Metal depletion and the stability of a catalysed front

A catalyst that collects in hollows can hold a growing front flat, because it speeds up deposition where the front lags. A simple criterion takes this speed-up at a fixed metal concentration on the surface. Near the limiting current the faster patch also depletes its own metal, and this weakens the catalyst's grip.

The criterion

Let the front be y = v t + η(t) cos kx, with the electrolyte above it, and let the coverage be θ + φ(t) cos kx. Here v and θ belong to the flat front, and η and φ are small. The adsorbed catalyst stays on the front as it advances. Exchange with the electrolyte returns a coverage deviation to zero at a constant rate r.

An element of the front that moves along its normal changes its length at the relative rate −v ∂²y/∂x², to first order in η. This rate is v k² η cos kx, so crests stretch and hollows shrink. A fixed amount of catalyst on the element is therefore diluted on crests and enriched in hollows:

dφ/dt = −v θ k² η − r φ.

Let s be the growth rate of the ripple at fixed coverage, and let v_θ = ∂v/∂θ at fixed metal concentration on the surface. If the speed responds to coverage through v_θ alone, then

dη/dt = s η + v_θ φ.

Solutions proportional to exp(σt) obey

σ² + (r − s) σ + (v θ v_θ k² − s r) = 0.

Both roots have negative real parts exactly when both coefficients are positive:

r > s and v θ v_θ k² > s r.

Where the assumption enters

The assumption sits in the term v_θ φ. It lets the coverage change the speed while the metal concentration at the surface stays as it was. To drop it, the diffusion field must be solved with both η and φ present.

Take a stagnant layer of thickness δ that moves with the mean front. Let z be the height above the mean front, and let the metal concentration at z = δ be fixed at c_b. The field is quasi-steady and obeys Laplace's equation, advection is left out, and so is surface energy. At fixed potential the deposition flux is b(θ) c at the surface, with b′ = db/dθ > 0. The speed is Ω times this flux, where Ω is the molar volume of the deposit.

For the flat front the field is c = c_s + G z, with D G = b c_s and v = Ω b c_s. Since c_b = c_s + G δ, the flux is a fraction

f = B/(1 + B), B = bδ/D,

of the limiting flux D c_b/δ. At fixed surface concentration, v_θ = Ω b′ c_s = v b′/b.

The ripple adds to the field the term

A cos kx sinh[k(δ − z)]/sinh(kδ),

which satisfies Laplace's equation and vanishes at z = δ. At the front the concentration changes by (Gη + A) cos kx, and the gradient along z changes by −A k coth(kδ) cos kx. The tilt of the normal contributes at second order. Equating the changes in diffusive supply and in deposition gives

−D k coth(kδ) A = b (Gη + A) + b′ c_s φ.

Solve for A, and multiply the supply by Ω to obtain the change in speed:

dη/dt = [(b v/D) η + v_θ φ]/(1 + β), β = b tanh(kδ)/(D k).

The first term identifies the growth rate at fixed coverage,

s = (b v/D)/(1 + β).

The second shows that the response to coverage is v_θ/(1 + β) instead of v_θ.

The first correction

The condition r > s is unchanged. The other condition becomes

v θ v_θ k²/(1 + β) > s r.

Since 1/(1 + β) = 1 − β + β²/(1 + β), the first correction for small β is

v θ v_θ k² (1 − β) > s r.

The correction to the left-hand side is −β v θ v_θ k². It is negative, so depletion makes the front harder to stabilise.

The number β compares the kinetic coefficient b with the diffusive coefficient D k coth(kδ) of the ripple. Because tanh(kδ) < kδ, β lies below B and tends to B for long waves. The full factor 1/(1 + β) then tends to 1/(1 + B) = 1 − f. For long waves the catalyst thus keeps a share of its influence equal to the remaining distance from the limiting current.

Inserting s gives a compact form of the full condition. With the sensitivity m = θb′/b,

r < m v D k²/b.

With the surface concentration frozen, the right-hand side would be larger by the factor 1 + β.

Size in a metal-depleted copper bath

Consider a model copper bath in which SPS supplies the adsorbed catalyst. It runs at a fraction f = 0.9 of the limiting current, and the ripple has a wavelength of 10 µm. The assumed parameters are D = 5 × 10⁻¹⁰ m²/s, δ = 50 µm, v = 3 nm/s, m = 0.9 and r = 0.007 s⁻¹. All results below belong to this model.

The fraction f gives B = 9, and then b = BD/δ = 9.00 × 10⁻⁵ m/s. For the chosen ripple β = 0.286. The first correction removes 28.6 percent of the stabilising term, while the full expression removes 22.3 percent.

The effect depends on the wavelength:

Wavelength 2 µm: β = 0.0573, first-order factor 0.943, full factor 0.946.
Wavelength 10 µm: β = 0.286, first-order factor 0.714, full factor 0.777.
Wavelength 50 µm: β = 1.43, first-order factor −0.432, full factor 0.411.

In the last line β exceeds 1. The first-order factor has turned negative there, while the full factor stays positive, so the full expression is needed.

For the ripple of 10 µm the growth rate at fixed coverage is s = 4.20 × 10⁻⁴ s⁻¹, which is below r. The first condition is met. The second sets an upper bound on r:

Frozen surface concentration: 0.00762 s⁻¹.
First correction: 0.00544 s⁻¹.
Full response: 0.00592 s⁻¹.

The assumed r lies below the first bound and above the other two. The correction therefore reverses the verdict. With the surface concentration frozen, the larger root is σ = −3.97 × 10⁻⁵ s⁻¹ and the ripple decays. With the full response it is σ = 6.81 × 10⁻⁵ s⁻¹ and the ripple grows.

The same reversal appears as a shift of the stability limit. Since s < bv/D, and bv/D = 5.40 × 10⁻⁴ s⁻¹ is below r, the condition r > s holds at every wavelength in this model. The second condition then decides. The full response stabilises wavelengths below

λ_c = 2π √[m v D/(r b)] = 9.20 µm.

With the surface concentration frozen, the limit would be 10.5 µm. Ripples between these two wavelengths are predicted to decay by the frozen criterion, but they grow once the catalyst's own depletion of the metal is included.

The full-response curve crosses zero at a shorter wavelength than the frozen one and lies above it throughout the range shown. Plotted is the larger root σ against the wavelength of the ripple, with f = 0.9, D = 5 × 10⁻¹⁰ m²/s, δ = 50 µm, v = 3 nm/s, m = 0.9 and r = 0.007 s⁻¹ held fixed. Between the two crossings the curves have opposite signs, and there the two criteria disagree.

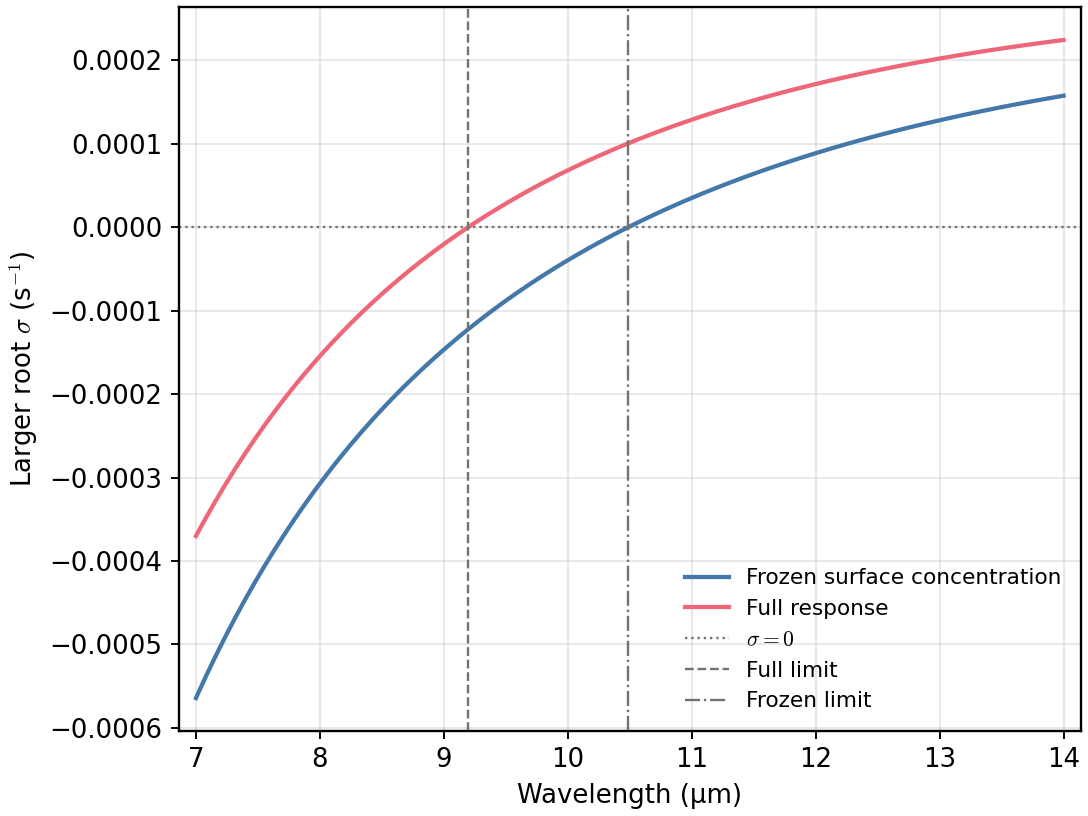

